Dear colleague,

Suppose the electron density in the channel beneath your SiO$_2$ layer is doubled, halved or removed. How does the wait for the next trapping or detrapping event change, and how does the chance that this event is an emission change? The answer follows from competing exponential clocks. It also shows why three simulation methods give the same statistics.

\section*{The model}

Each trap $i$ has one possible transition in its present charge state: capture if empty, emission if filled. Its rate is $k_i>0$, constant while the conditions are fixed and independent of the other traps' states. Time starts at zero, and $K=\sum_i k_i$.

Take three traps. A and B are empty, with assumed capture rates of 5 and 3 per second. C is filled, with an assumed emission rate of 2 per second. I assume that capture rates are proportional to the channel electron density and that the emission rate does not depend on it. Let $r$ be the density divided by its original value. The numbers below belong to this model.

\section*{Why the three methods agree}

The direct method draws one waiting time from an exponential distribution of rate $K$, then picks trap $i$ with probability $k_i/K$. The first-reaction method draws an independent exponential time $t_i$ of rate $k_i$ for every trap and executes the earliest. The next-reaction method does the same at the start, but afterwards keeps the times of the traps that did not fire.

Consider the joint probability density that trap $j$ fires first, at time $s$, while every other trap $i$ is scheduled a further time $u_i>0$ later:
\begin{equation}
k_j e^{-k_j s}\prod_{i\ne j}k_i e^{-k_i(s+u_i)}
=\frac{k_j}{K}\;K e^{-Ks}\;\prod_{i\ne j}k_i e^{-k_i u_i}.
\label{eq:joint}
\end{equation}
The first two factors on the right are the index and time distributions of the direct method. Their product form shows that index and time are independent. The last factor shows that the remaining times are again independent exponentials with their old rates, whatever $j$ and $s$ were. Keeping them is therefore statistically equivalent to redrawing them. The fired trap has a new transition and receives a fresh exponential time. All clocks are then independent exponentials with the current rates, so the argument repeats at every event.

Now let the rates change from $k_i$ to $k_i'>0$ at a time $t$ set by the gate programme, before any trap has fired. Given survival to $t$, the remainders $u_i=t_i-t$ are independent and satisfy $P(u_i>x)=e^{-k_i x}$. The stretched remainder $u_i'=(k_i/k_i')u_i$ obeys
\begin{equation}
P(u_i'>x)=P\!\left(u_i>\frac{k_i'}{k_i}x\right)=e^{-k_i'x},
\end{equation}
which is the distribution required by the new rate. Hence no new random number is needed:
\begin{equation}
t_i^{\mathrm{new}}=t+\frac{k_i}{k_i'}\left(t_i^{\mathrm{old}}-t\right).
\label{eq:rescale}
\end{equation}
The direct method handles the same switch by discarding a waiting time that extends beyond $t$ and drawing another from $t$ onward with the new total rate.

\section*{Prediction by reasoning}

\textbf{Density doubled from the start.} Two clocks run faster and one is unchanged. The mean wait falls, but by less than a factor of two, because the emission part of $K$ does not double. Emission wins less often. When C does win, it wins earlier on average, although its own rate has not changed: time and index are independent, so the mean wait is the same whichever trap fires.

\textbf{Density halved from the start.} Both signs reverse. The wait grows by less than a factor of two, and emission wins more often.

\textbf{Density removed from the start.} The capture clocks stop. The next event is an emission, and the wait is that of C alone.

\textbf{Density doubled at a later time.} In runs that have already had their first event, that first wait is unaffected. The mean wait therefore lies between the unchanged value and the value for doubling from the start.

\section*{Prediction by calculation}

For a density fixed from the start, let $T$ be the mean wait and $p_{\mathrm C}$ the probability that C fires first. Then
\begin{equation}
K(r)=r(k_{\mathrm A}+k_{\mathrm B})+k_{\mathrm C},\qquad
T=\frac{1}{K(r)},\qquad
p_{\mathrm C}=\frac{k_{\mathrm C}}{K(r)}=k_{\mathrm C}T .
\label{eq:wait}
\end{equation}
Here the rates on the right are those at $r=1$. The emission probability changes by the same factor as the mean wait. For a small change in density,
\begin{equation}
\frac{d\ln T}{d\ln r}=-\frac{r(k_{\mathrm A}+k_{\mathrm B})}{K(r)}=-(1-p_{\mathrm C}).
\end{equation}
The sensitivity is minus the probability that the next event is a capture. At the original density it equals −0.800.

For doubling at time $t$, the probability that no event has occurred decays at rate $K(1)$ before $t$ and at rate $K(2)$ afterwards. Integrating this survival probability over time gives the mean wait:
\begin{equation}
T=\frac{1-e^{-K(1)t}}{K(1)}+\frac{e^{-K(1)t}}{K(2)} .
\label{eq:delayed}
\end{equation}
C's rate is $k_{\mathrm C}$ throughout, so its probability of firing first is $k_{\mathrm C}$ times the same integral, and $p_{\mathrm C}=k_{\mathrm C}T$ still holds. With the switch at 0.1~s, the results are:

\begin{center}
\begin{tabular}{lcc}
\hline
Density & Mean wait (s) & Emission first (\%) \\
\hline
unchanged & 0.100 & 20 \\
doubled from the start & 0.0556 & 11.1 \\
halved from the start & 0.167 & 33.3 \\
removed from the start & 0.500 & 100 \\
doubled at 0.1~s & 0.0836 & 16.7 \\
\hline
\end{tabular}
\end{center}

In the last row, index and time are no longer independent over the whole run. An event before the switch is an emission with probability 20\%, and one after it with probability 11.1\%. Independence holds within each interval of constant rates.

The mean wait $T$ is plotted against the new density ratio $r$, for a change made from the start and for one made at $t=$ 0.1~s, with $k_{\mathrm A}$, $k_{\mathrm B}$ and $k_{\mathrm C}$ held at 5, 3 and 2 per second. Both curves fall as the density rises, most steeply near $r=0$, and they cross at $r=1$, where nothing changes. On either side of the crossing, the later change moves the mean wait less.

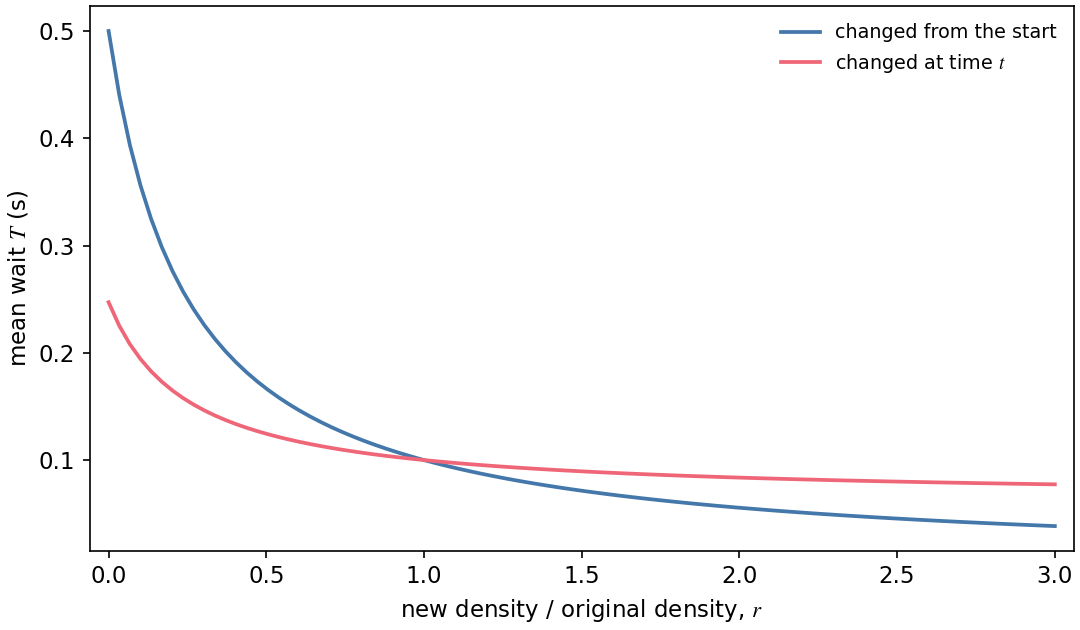

\section*{The same changes in a single run}

Suppose the initial draws schedule A at 0.25~s, B at 0.34~s and C at 0.2~s. Without a switch, the emission from C comes first. Now change the density at 0.1~s. Equation~(\ref{eq:rescale}) scales the remaining part of each capture time and leaves the elapsed part alone.

\begin{itemize}
\item \textbf{Doubled:} A moves forward to 0.175~s and B to 0.220~s. C stays at 0.2~s. The first event is now a capture at A.
\item \textbf{Halved:} A moves back to 0.400~s and B to 0.580~s. C still fires first.
\item \textbf{Removed:} the capture times go to infinity. For each empty trap, store the dimensionless remainder $k_i(t_i^{\mathrm{old}}-t)$, which is 0.750 for A. If the original density returns at 0.3~s, divide this remainder by the restored rate and add the result to the return time. A is then due at 0.450~s, later than first scheduled by the duration of the interruption. The emission from C in between does not alter A's clock, because the traps are independent.
\end{itemize}

Thus a higher density brings pending captures closer, shortens the mean wait and makes emission less likely to come first. A lower density does the reverse. Under the stated premises, all three methods reproduce these responses, since they sample the same distribution of events.

With best regards,

Your colleague in theory